\section*{Question}

My image-sensor process has $N=20$ patterned layers. Every layer after the first is aligned to one earlier layer, so the alignment scheme is a tree. Two schemes are on the table:
\begin{itemize}
\item a chain, in which each layer is aligned to the one exposed just before it;
\item a star, in which every later layer is aligned to the first layer.
\end{itemize}
Suppose that each alignment contributes an independent error of variance $s^2$. What is the overlay variance between two arbitrary layers, and what is its mean over all pairs of layers in each scheme? Does some cleverer tree beat both? I would like to see the answer derived in two different ways, so that a slip in counting has a chance to show up.

\section*{Answer}

Two layers separated by $k$ links have overlay variance $ks^2$. The means over all pairs are
\begin{equation}
\overline V_{\rm chain}=\frac{N+1}{3}\,s^2,\qquad
\overline V_{\rm star}=\frac{2(N-1)}{N}\,s^2 ,
\label{result}
\end{equation}
and no tree on $N$ layers has a smaller mean than the star. The first derivation counts links between pairs. The second obtains the means from the eigenvalues of a matrix.

\subsection*{Model and conventions}

Take one axis and one site on the wafer. Let $x_a$ be the position error of layer $a$ in a common coordinate system. If layer $c$ is aligned to layer $p$, the link between them imposes
\begin{equation}
x_c-x_p=\varepsilon ,
\label{link}
\end{equation}
where $\varepsilon$ is the error of that link. The $N-1$ link errors are independent, each with variance $s^2$. The overlay of layer $j$ relative to layer $i$ is $x_j-x_i$, and its variance is $V_{ij}$.

The scheme is a connected graph without loops, with $N\ge 2$ layers and $N-1$ links. The hub of the star is one of the $N$ layers. The mean runs over the $N(N-1)/2$ unordered pairs with equal weight:
\begin{equation}
\overline V=\frac{2}{N(N-1)}\sum_{i<j}V_{ij}.
\label{mean}
\end{equation}

\subsection*{First derivation: counting links}

\textbf{One pair.} A tree contains one path between layers $i$ and $j$. Let it have $k$ links. Adding equation \eqref{link} along the path cancels the intermediate positions and leaves
\begin{equation}
x_j-x_i=\sum_{r=1}^{k}\sigma_r\varepsilon_r,\qquad \sigma_r=\pm1 .
\end{equation}
The sign is $+1$ where the path runs from reference to aligned layer, and $-1$ where it runs the other way. Independence removes the covariances between different links, and $\sigma_r^2=1$ removes the signs, so
\begin{equation}
V_{ij}=\sum_{r=1}^{k}\sigma_r^2s^2=ks^2 .
\label{pair}
\end{equation}

\textbf{Chain.} Two layers whose positions in the chain differ by $k$ are separated by $k$ links. There are $N-k$ such pairs, for $k=1,\dots,N-1$. The total number of links, summed over pairs, is
\begin{align}
\sum_{k=1}^{N-1}k(N-k)
&=N\,\frac{N(N-1)}{2}-\frac{(N-1)N(2N-1)}{6}\nonumber\\
&=\frac{N(N-1)(N+1)}{6}.
\end{align}
Multiplication by $2s^2/[N(N-1)]$ gives $\overline V_{\rm chain}=(N+1)s^2/3$.

\textbf{Star.} The hub forms $N-1$ pairs with the other layers, each separated by one link. The other layers form $(N-1)(N-2)/2$ pairs among themselves, each separated by two links through the hub. The total is
\begin{equation}
(N-1)+2\,\frac{(N-1)(N-2)}{2}=(N-1)^2 ,
\label{startotal}
\end{equation}
and multiplication by the same factor gives $\overline V_{\rm star}=2(N-1)s^2/N$.

\textbf{Any tree.} A tree has $N-1$ links, hence $N-1$ pairs at separation one. Each of the remaining $(N-1)(N-2)/2$ pairs is separated by at least two links. The total is therefore at least the left-hand side of \eqref{startotal}, which the star attains. This proves that the star is a minimum.

The minimum is also unique up to the choice of hub. For $N=2$ there is one tree. For $N\ge3$, equality requires that no pair be separated by more than two links. Pick layers $a$ and $b$ that are both linked to a layer $h$. Suppose that a further layer $c$ is not linked to $h$. Its path to this trio arrives at $a$, at $b$, or at $h$ after two or more links. In the first case $c$ is at least three links from $b$; in the other two it is at least three links from $a$. Each case contradicts equality, so every layer is linked to $h$.

\subsection*{Second derivation: eigenvalues}

\textbf{From link errors to positions.} Collect the positions in a vector $x$ and subtract their mean, which leaves every overlay unchanged. Call the result $u$, so that $\sum_a u_a=0$. Write the $N-1$ equations \eqref{link} as
\begin{equation}
Bu=\varepsilon ,
\end{equation}
where each row of $B$ has $+1$ at the aligned layer, $-1$ at its reference and zeros elsewhere. Define $L=B^{\rm T}B$. Its diagonal element $L_{aa}$ is the number of links at layer $a$; off the diagonal, $L_{ab}$ is $-1$ for linked layers and $0$ otherwise. For any vector $v$,
\begin{equation}
v^{\rm T}Lv=\sum_{\rm links}(v_a-v_b)^2 .
\label{quadratic}
\end{equation}
Because the tree is connected, this vanishes for constant vectors and for no others. Thus $L$ has one zero eigenvalue and $N-1$ positive ones, $\lambda_1,\dots,\lambda_{N-1}$.

Let $L^+$ be the pseudoinverse, which inverts $L$ on vectors of zero sum and annihilates constant vectors. Then $L^+B^{\rm T}\varepsilon=L^+Lu=u$. The covariance matrix of $\varepsilon$ is $s^2$ times the identity, so that of $u$ is
\begin{equation}
{\rm Cov}(u)=s^2L^+B^{\rm T}BL^+=s^2L^+LL^+=s^2L^+ .
\label{cov}
\end{equation}

\textbf{One pair.} Let $e_a$ be the unit vector of layer $a$. Equation \eqref{cov} gives
\begin{equation}
V_{ij}=s^2(e_j-e_i)^{\rm T}L^+(e_j-e_i).
\end{equation}
Construct a vector $\phi$ that is zero at $i$ and rises by one at each link on the way to $j$. On every side branch let it keep the value of the layer where the branch leaves the path. Since $(L\phi)_a$ is the sum of $\phi_a-\phi_b$ over the layers $b$ linked to $a$, it equals $-1$ at $i$, $+1$ at $j$ and zero elsewhere. Hence $L\phi=e_j-e_i$, and $L^+L\phi$ is $\phi$ minus its mean. The variance becomes $s^2(\phi_j-\phi_i)=ks^2$, in agreement with \eqref{pair}.

\textbf{The mean as a trace.} For a vector of zero sum,
\begin{equation}
\sum_{i<j}(u_i-u_j)^2=N\sum_a u_a^2-\Big(\sum_a u_a\Big)^2=N\sum_a u_a^2 .
\label{spread}
\end{equation}
Apply this identity to the fluctuations of $u$ about their expectation, and average. With \eqref{mean} and \eqref{cov},
\begin{equation}
\overline V=\frac{2s^2}{N-1}\,{\rm tr}\,L^+=\frac{2s^2}{N-1}\sum_{m=1}^{N-1}\frac1{\lambda_m}.
\label{trace}
\end{equation}

\textbf{Chain.} Number the layers $a=1,\dots,N$ and try $v_a=\cos[\pi m(a-\tfrac12)/N]$. In the interior,
\begin{equation}
2v_a-v_{a-1}-v_{a+1}=2\Big(1-\cos\frac{\pi m}{N}\Big)v_a .
\end{equation}
The cosine also satisfies $v_0=v_1$ and $v_{N+1}=v_N$, which turns this relation into the correct one for the two end layers. The positive eigenvalues are therefore $\lambda_m=2(1-c_m)$ with $c_m=\cos(\pi m/N)$ and $m=1,\dots,N-1$.

To sum their reciprocals, let $P(\cos\theta)=\sin N\theta/\sin\theta$. This is a polynomial of degree $N-1$ in $\cos\theta$ with zeros $c_m$, so $\sum_m 1/(1-c_m)=P'(1)/P(1)$. For small $\theta$,
\begin{equation}
\frac{\sin N\theta}{\sin\theta}=N\Big[1-\frac{N^2-1}{6}\,\theta^2+\dots\Big],\qquad
\cos\theta-1=-\frac{\theta^2}{2}+\dots
\end{equation}
Comparison of the two expansions gives $P'(1)/P(1)=(N^2-1)/3$. Hence
\begin{equation}
\sum_m\frac1{\lambda_m}=\frac{N^2-1}{6},
\end{equation}
and \eqref{trace} gives $\overline V_{\rm chain}=(N+1)s^2/3$.

\textbf{Star.} Vectors that vanish at the hub and sum to zero over the other layers have eigenvalue $1$; they span $N-2$ dimensions. The vector with $N-1$ at the hub and $-1$ elsewhere has eigenvalue $N$. Therefore
\begin{equation}
\sum_m\frac1{\lambda_m}=N-2+\frac1N=\frac{(N-1)^2}{N},
\label{starsum}
\end{equation}
and \eqref{trace} gives $\overline V_{\rm star}=2(N-1)s^2/N$.

\textbf{Any tree.} Three facts constrain the positive eigenvalues.
\begin{enumerate}
\item Their sum is ${\rm tr}\,L=2(N-1)$, because each link adds one to two diagonal elements.
\item Their product is $N$. They are the eigenvalues of $BB^{\rm T}$, whose determinant is, by the Cauchy--Binet theorem, the sum of the squared determinants obtained by deleting one column of $B$. Delete the column of layer $r$, and order the other layers by their distance from $r$, each paired with its link towards $r$. The remaining matrix is triangular with $\pm1$ on its diagonal. Each of the $N$ squared determinants is thus $1$.
\item None exceeds $N$. For a vector of zero sum, the sum over links in \eqref{quadratic} is at most the sum over all pairs, which by \eqref{spread} is $N\,v^{\rm T}v$.
\end{enumerate}
Now define, for $0<\lambda\le N$,
\begin{equation}
g(\lambda)=\frac1\lambda-(1-\beta)-\beta\lambda+(1+\beta)\ln\lambda,\qquad
\beta=\frac{\ln N-1+1/N}{N-1-\ln N}.
\end{equation}
The constant $\beta$ is chosen to make $g(N)=0$, and $g(1)=0$ holds as well. Numerator and denominator of $\beta$ vanish at $N=1$ and have positive derivatives for $N>1$, so $\beta>0$. The condition $\beta<1$ is equivalent to $N-1/N-2\ln N>0$. It holds because the left-hand side vanishes at $N=1$ and has derivative $(1-1/N)^2$. The derivative of $g$ is
\begin{equation}
g'(\lambda)=-\frac{(\lambda-1)(\beta\lambda-1)}{\lambda^2}.
\end{equation}
So $g$ falls to zero at $\lambda=1$, rises until $\lambda=1/\beta$, and then falls. Since $g(N)=0$, the point $1/\beta$ lies below $N$, and $g\ge0$ on the whole interval, with zeros at $1$ and $N$ alone. Summing $g(\lambda_m)\ge0$ and inserting the known sum and product yields
\begin{align}
\sum_m\frac1{\lambda_m}
&\ge(1-\beta)(N-1)+2\beta(N-1)-(1+\beta)\ln N\nonumber\\
&=(1+\beta)(N-1-\ln N)=N-2+\frac1N .
\end{align}
This is the star's value \eqref{starsum}, so the star is again a minimum.

Equality requires every $\lambda_m$ to be $1$ or $N$, and the product $N$ then requires one of them to be $N$. Its eigenvector saturates the third fact, so it takes equal values on every unlinked pair. Let $q$ layers share one of its values. Each of them must be linked to all the $N-q$ others, hence $q(N-q)\le N-1$, or $(q-1)(N-q-1)\le0$. One layer is then linked to all the rest, which is the star.

\subsection*{Your process}

For $N=20$ the mean variance is $7.0\,s^2$ for the chain and $1.9\,s^2$ for the star. With an assumed link error of $s=4$ nm per axis, the square roots of the mean variances and the standard deviations of the most widely separated pairs are:

\begin{center}
\begin{tabular}{lcc}
 & root of mean variance (nm) & worst pair (nm)\\
\hline
chain & 10.6 & 17.4\\
star & 5.51 & 5.66
\end{tabular}
\end{center}

The worst pair has $N-1$ links in the chain and two in the star. The difference of the means,
\begin{equation}
\overline V_{\rm chain}-\overline V_{\rm star}=\frac{(N-2)(N-3)}{3N}\,s^2 ,
\end{equation}
vanishes for two and three layers, where chain and star have the same shape.

$N$, the number of layers, is varied in the figure, which shows the mean variance of each scheme in units of $s^2$. The chain's mean grows linearly, whereas the star's levels off just below 2. The vertical line marks your process, with $N=20$.

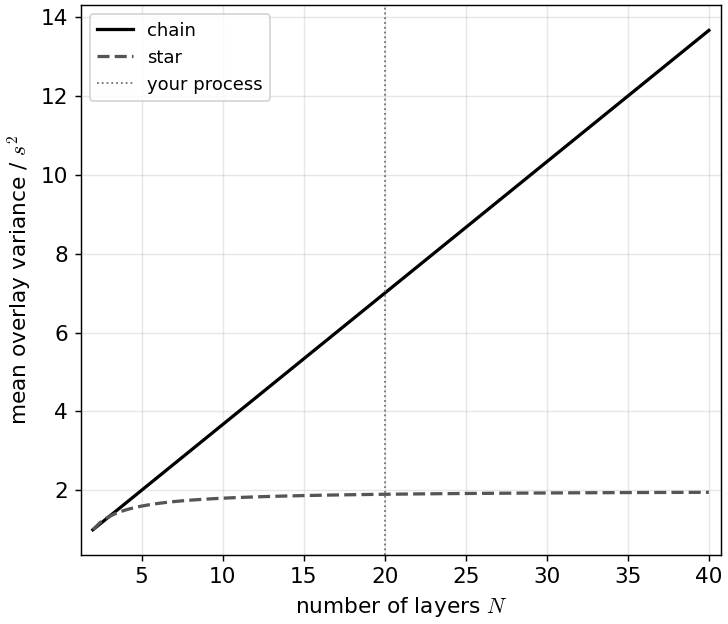

The ranking depends on which pairs matter to you. Averaged over the $N-1$ pairs of consecutively exposed layers, the chain has variance $s^2$. The star, with the first layer as hub, has one such pair at $s^2$ and $N-2$ at $2s^2$, a mean of $(2N-3)s^2/(N-1)$. For your process this is $1.95\,s^2$, so the chain wins on that criterion.

\subsection*{What each route assumes}

\textbf{Both routes} assume one reference per layer, link errors that add linearly, equal link variances, and equal weight for all pairs in the mean. Independence enters through vanishing covariances between links. Neither route assumes a Gaussian distribution or a zero mean error; a constant offset shifts the mean overlay and leaves the variance unchanged.

\textbf{The counting route} uses the statistical premises path by path. If the link variances differ, \eqref{pair} becomes the sum of the variances on the path. If link errors are correlated, each pair of links $r<t$ on the path adds $2\sigma_r\sigma_t\,{\rm Cov}(\varepsilon_r,\varepsilon_t)$. Its proof of the minimum needs the number of links and the fact that unlinked layers are at least two links apart.

\textbf{The eigenvalue route} uses the premises for all links at once: the covariance matrix of the link errors must be $s^2$ times the identity for \eqref{cov} to hold. Equal weighting of pairs is what turns the mean into a trace. The tree structure enters its proof of the minimum through the sum and the product of the eigenvalues.

One convention affects the star in both routes. If the hub is a separate mark layer that is not among the $N$ layers being compared, every pair is two links apart and the mean is $2s^2$.